TRAVEL EXTENSION BY A SERIES CAPACITOR WITH PARASITIC CAPACITANCE

A movable plate faces a fixed electrode and is pulled toward it by a voltage. A capacitor Cs in series with this actuator lowers the actuator voltage as the gap closes. This guide derives how far the plate can then travel before it becomes unstable, when a parasitic capacitance Cp lies across the actuator. At each stop marked PREDICT, write down your answer before reading on.

1. PREMISES AND CONVENTIONS

The plate has area A and moves as a rigid body, parallel to the electrode. Its displacement x is counted from the undriven position and is positive toward the electrode. The gap is g at x = 0 and g − x at displacement x, with vacuum between the plates. Fringing fields are left out, so the actuator capacitance is

C(x) = ε₀A/(g − x) = C0/(1 − x/g), with C0 = ε₀A/g.

The suspension is a linear spring of stiffness k. It pulls the plate back with force kx. Both Cs and Cp are independent of x.

The circuit has three terminals: ground, an input at voltage V, and an internal node at voltage Va. Cs connects the input to the node. The actuator and Cp both connect the node to ground.

The drive works in two phases. In the reset phase a switch grounds the node while the input is also at zero. All capacitors are then uncharged. In the drive phase the switch is open and the input is raised to V > 0. The open switch and the capacitors do not leak, so the total charge on the node stays zero.

The input is raised slowly enough that the plate passes through equilibrium positions, with inertia and damping absent from the force balance. The capacitor charges adjust immediately to any change in x. An equilibrium is called stable if, at fixed V, a small displacement produces a net force back toward it. The range of interest is 0 ≤ x < g, and x = g is contact.

2. THE VOLTAGE THAT REACHES THE ACTUATOR

PREDICT: the node carries zero total charge. Which equation fixes Va?

Three capacitor plates belong to the node. The plate of Cs carries Cs(Va − V), that of Cp carries CpVa, and that of the actuator carries CVa. Their sum is zero:

Cs(Va − V) + CpVa + CVa = 0.

Collecting the terms in Va gives

Va = CsV/(Cs + Cp + C).   (1)

Equation (1) can be read as charge sharing. A charge packet

Q = CsV

is placed on a total capacitance Cs + Cp + C, and the resulting voltage is Va. The same equation therefore describes a second switching scheme: Cs is first charged to V, then disconnected from the source and connected in parallel with the uncharged actuator and Cp. Charge conservation gives Q = (Cs + Cp + C)Va, which is equation (1) again. In the second scheme Cs stays connected after the transfer. Section 3 derives the force for the first scheme and then for the second.

PREDICT: as the plate approaches the electrode at fixed V, does Va rise or fall?

C grows with x, so the denominator of (1) grows and Va falls. This is the feedback that extends the travel. Notice that Cs and Cp enter the denominator as a sum.

3. THE FORCE, FROM AN ENERGY BALANCE

Seen from the input, Cs is in series with the parallel pair Cp + C. The equivalent capacitance is

Ceq = Cs(Cp + C)/(Cs + Cp + C).

The charge delivered by the source is q = Cs(V − Va). Inserting (1) gives q = CeqV. The stored electrical energy is

W = ½Cs(V − Va)² + ½(Cp + C)Va² = ½CeqV².

The second equality follows from (1): the two terms have the common factor ½CsV²(Cp + C)/(Cs + Cp + C)², and the remaining factors (Cp + C) and Cs add up to Cs + Cp + C. To see this without shortcuts, write P = Cp + C. Then V − Va = PV/(Cs + P) and Va = CsV/(Cs + P), so

W = ½V²(CsP² + PCs²)/(Cs + P)² = ½V²CsP/(Cs + P).

PREDICT: let the plate move by dx at fixed V. Is the mechanical work equal to dW, to −dW, or to something else?

The source also does work. At fixed V it supplies V dq = V² dCeq. The stored energy rises by dW = ½V² dCeq. Energy conservation assigns the difference to mechanical work F dx, where F is the electrostatic force in the direction of positive x:

F dx = V² dCeq − ½V² dCeq = ½V² dCeq.

Hence F = ½V² dCeq/dx. With P = Cp + C, the quotient rule gives

dCeq/dP = [Cs(Cs + P) − CsP]/(Cs + P)² = Cs²/(Cs + P)².

Since Cp is constant, dP/dx = dC/dx. Therefore

F = ½V² [Cs/(Cs + Cp + C)]² dC/dx = ½Va² dC/dx.   (2)

The force thus has the form known for a voltage-driven plate, with the actual node voltage Va in place of the source voltage.

In the second scheme of section 2 no source is connected while the plate moves. The packet Q = CsV is fixed, and the stored energy is Q²/[2(Cs + Cp + C)]. Its decrease supplies the mechanical work, so

F = −d/dx {Q²/[2(Cs + Cp + C)]} = ½[Q/(Cs + Cp + C)]² dC/dx = ½Va² dC/dx.

This is (2) again. The force at given V and x, and hence the equilibria and their stability, are the same for both schemes.

4. A HIDDEN LONGER GAP

Introduce three abbreviations:

u = x/g, S = Cs + Cp, κ = C0/S.

Then C = C0/(1 − u), and its derivative is dC/dx = C0/[g(1 − u)²]. Equation (1) becomes

Va = CsV/[S + C0/(1 − u)] = (Cs/S)V(1 − u)/(1 + κ − u).

The last step multiplies numerator and denominator by (1 − u)/S.

PREDICT: insert this into (2). What happens to the factor (1 − u)²?

It cancels. The numerator of Va² supplies (1 − u)², and dC/dx supplies its inverse:

F = C0V²(Cs/S)² / [2g(1 + κ − u)²].   (3)

Compare this with direct voltage drive, where Va = V and F = C0V²/[2g(1 − u)²]. Two replacements turn one law into the other. The voltage V becomes VCs/S, and the distance 1 − u becomes 1 + κ − u. In units of length, the force behaves as if the initial gap were

g_eff = g(1 + κ) = g[1 + C0/(Cs + Cp)].

The real electrode is still at x = g. The force law, however, has its singularity at x = g_eff, beyond the electrode.

5. EQUILIBRIUM

At equilibrium the spring force kgu equals F. Solving for V² gives the input voltage that holds the plate at u:

V² = (2kg²/C0)(S/Cs)² h(u), with h(u) = u(1 + κ − u)².   (4)

PREDICT: V is raised from zero. Does every position in the gap lie on the path that the plate follows?

That depends on whether h keeps rising up to u = 1. Differentiate by the product rule:

dh/du = (1 + κ − u)² − 2u(1 + κ − u) = (1 + κ − u)(1 + κ − 3u).

The first factor is positive throughout 0 ≤ u < 1, because κ > 0. The sign is therefore set by the second factor. The function h rises for u < (1 + κ)/3 and falls for u > (1 + κ)/3. Whether the turning point lies inside the real gap depends on κ.

6. STABILITY

A rising curve in (4) suggests stability, but the definition in section 1 refers to the net force at fixed V. The net restoring stiffness is

k_eff = d(kx − F)/dx = k − dF/dx.

PREDICT: what is dF/dx, expressed through F itself?

In (3), the dependence on position is (1 + κ − u)⁻². Differentiation with respect to u brings down a factor 2/(1 + κ − u), and du/dx = 1/g. Thus

dF/dx = 2F/[g(1 + κ − u)].

At equilibrium F = kgu, so

k_eff = k − 2ku/(1 + κ − u) = k(1 + κ − 3u)/(1 + κ − u).   (5)

The denominator is positive in the gap. A positive k_eff gives a restoring net force, and a negative k_eff gives a net force away from equilibrium. The equilibrium is therefore stable for u < (1 + κ)/3 and unstable for u > (1 + κ)/3. The critical displacement is

x* = (g/3)[1 + C0/(Cs + Cp)].   (6)

This point is inside the gap when κ < 2. What happens there as V rises? Let V_eq(u) be the voltage given by (4). Because F is proportional to V², the net force toward the electrode at any u > 0 can be written as

F − kgu = kgu[V²/V_eq²(u) − 1].

For κ < 2, V_eq has its largest value V_PI at u* = x*/g. If V exceeds V_PI, the bracket is positive for all 0 < u < 1, and at u = 0 the force F is positive as well. No equilibrium is left in the gap, and the plate is pulled to contact. This is static pull-in.

At V = V_PI itself, the bracket is zero at u* and positive on both sides of it. A small displacement toward the electrode then grows, so the equilibrium at x* is already unstable.

To find V_PI, insert u* = (1 + κ)/3 into h:

h(u*) = [(1 + κ)/3][2(1 + κ)/3]² = 4(1 + κ)³/27.

Equation (4) then gives

V_PI = (S/Cs) √[8kg²/(27C0)] (1 + κ)^(3/2), for κ < 2.   (7)

7. WHEN IS THE WHOLE GAP STABLE?

PREDICT: which condition on Cs + Cp moves the critical point to the electrode or beyond it?

The requirement is x* ≥ g. From (6), this means 1 + κ ≥ 3, or κ ≥ 2. Since κ = C0/(Cs + Cp),

Cs + Cp ≤ C0/2.   (8)

With equality, x* coincides with contact, and every position with x < g has positive k_eff. The equality therefore belongs to the condition.

Under (8), h rises over the whole gap. A slowly rising V moves the plate continuously toward contact. The voltage approached at contact follows from h(1) = κ²:

V_c = √(2kg²/C0) (S/Cs)(C0/S) = g√(2kC0)/Cs.   (9)

PREDICT: why has Cp disappeared from (9)?

The charge on the actuator is CVa = QC/(S + C). As x approaches g, C grows without bound and this charge approaches the full packet Q. Va approaches zero, and so does the charge CpVa on Cp. The packet needed at contact is Q = CsV_c = g√(2kC0), which depends on the actuator alone. The parasitic capacitance changes the path and its stability, while the endpoint of a fully stable path keeps its voltage.

8. WHAT FINITE Cp DOES TO A CHARGE DRIVE

Written with the packet Q = CsV, equation (3) becomes

F = C0Q²/{2g[C0 + S(1 − u)]²}.   (10)

This follows from S(1 + κ − u) = C0 + S(1 − u).

PREDICT: let Cs approach zero while V is raised so that Q stays fixed. Does the drive become a constant-force drive?

With Cp = 0, S approaches zero and (10) gives F = Q²/(2gC0), independent of position. The spring then stabilises every position. With Cp > 0, S approaches Cp instead. The force still grows with u, because closing the gap moves charge from Cp onto the actuator. The critical displacement approaches

x* → (g/3)(1 + C0/Cp).

For any Cs > 0, x* is smaller than this limit. Two design statements follow.

First, if Cp < C0/2, the whole gap can be made stable by choosing

0 < Cs ≤ C0/2 − Cp.   (11)

Second, if Cp ≥ C0/2, the limit itself is at most g. Each positive Cs then gives x* < g, and no choice of series capacitor stabilises the whole gap.

The opposite limit is a check. If Cs grows without bound at finite Cp, κ approaches zero and Cs/S approaches 1. Equation (6) returns x* = g/3, and (7) returns V_PI = √[8kg²/(27C0)]. These are the results for direct voltage drive.

9. NUMERICAL ILLUSTRATION: A SWITCHED-CAPACITOR DRIVE

Take a model actuator with these assumed values: a square plate of side 200 µm, a gap of 2 µm, and a spring stiffness of 1 N/m. The drive has an assumed series capacitor Cs = 60 fF and an assumed parasitic capacitance Cp = 60 fF. The results belong to this model.

The capacitance at rest is

C0 = ε₀A/g = 177 fF, so C0/2 = 88.5 fF.

PREDICT: a designer leaves out Cp and compares Cs alone with C0/2. What does the designer conclude, and is it right?

Cs is smaller than C0/2, so the designer expects a stable gap. Without Cp, the formula for x*/g would give (1/3)(1 + C0/Cs) = 1.32, which is beyond contact. The correct sum is Cs + Cp = 120 fF. It exceeds C0/2, and condition (8) fails. The parasitic capacitance has brought pull-in back.

Now evaluate the critical point:

κ = C0/(Cs + Cp) = 1.48,
x*/g = (1 + κ)/3 = 0.825,
x* = 1.65 µm.

Equation (7) gives the input voltage at pull-in:

V_PI = 20.2 V.

The force balance provides a check that goes back to the circuit. At x*, equation (1) gives a node voltage Va = 1.07 V. The electrostatic force ε₀AVa²/[2(g − x*)²] is 1.65 × 10⁻⁶ N, and the spring force kx* is 1.65 × 10⁻⁶ N. They agree.

All the curves meet at contact, at 19.8 V. They show the equilibrium input voltage from (4) against u = x/g for four values of Cp, with Cs = 60 fF and the plate, gap and spring of the model held fixed. Without Cp the voltage rises across the whole gap, whereas each of the other curves has a maximum, the pull-in point, which moves to smaller u as Cp grows; the vertical line marks it for Cp = 60 fF.

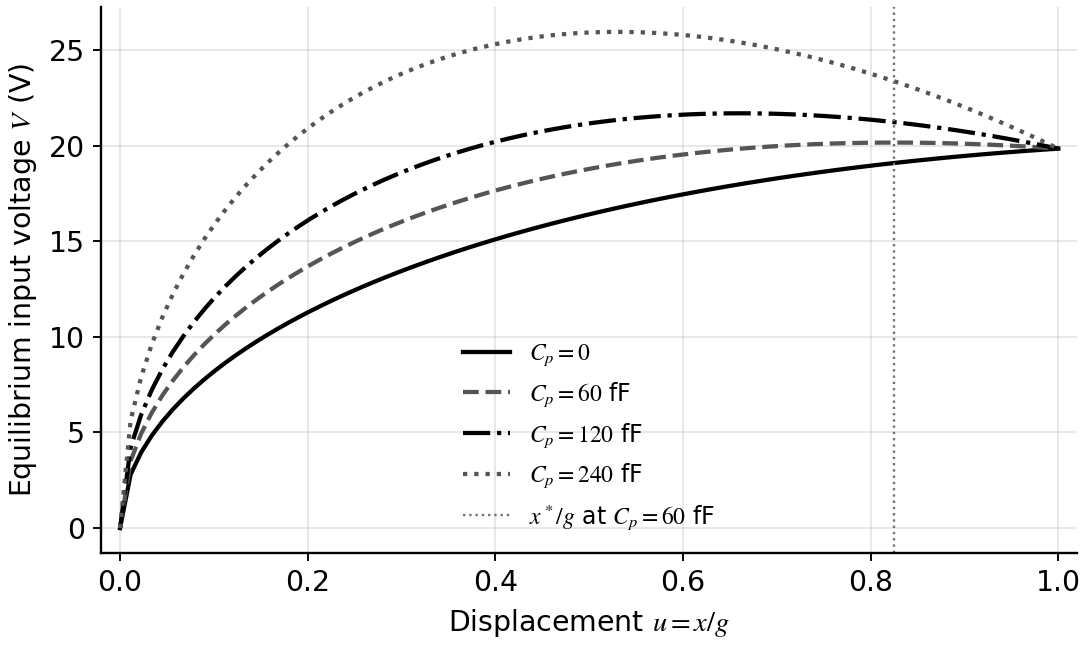

PREDICT: with Cp unchanged, how small must Cs be to stabilise the whole gap?

Here Cp < C0/2, so (11) applies:

Cs ≤ C0/2 − Cp = 28.5 fF.

At this largest permitted value, equation (9) gives a contact voltage of 41.7 V. The full travel is thus obtained with a smaller series capacitor and, in this model, a higher input voltage than V_PI of the first design.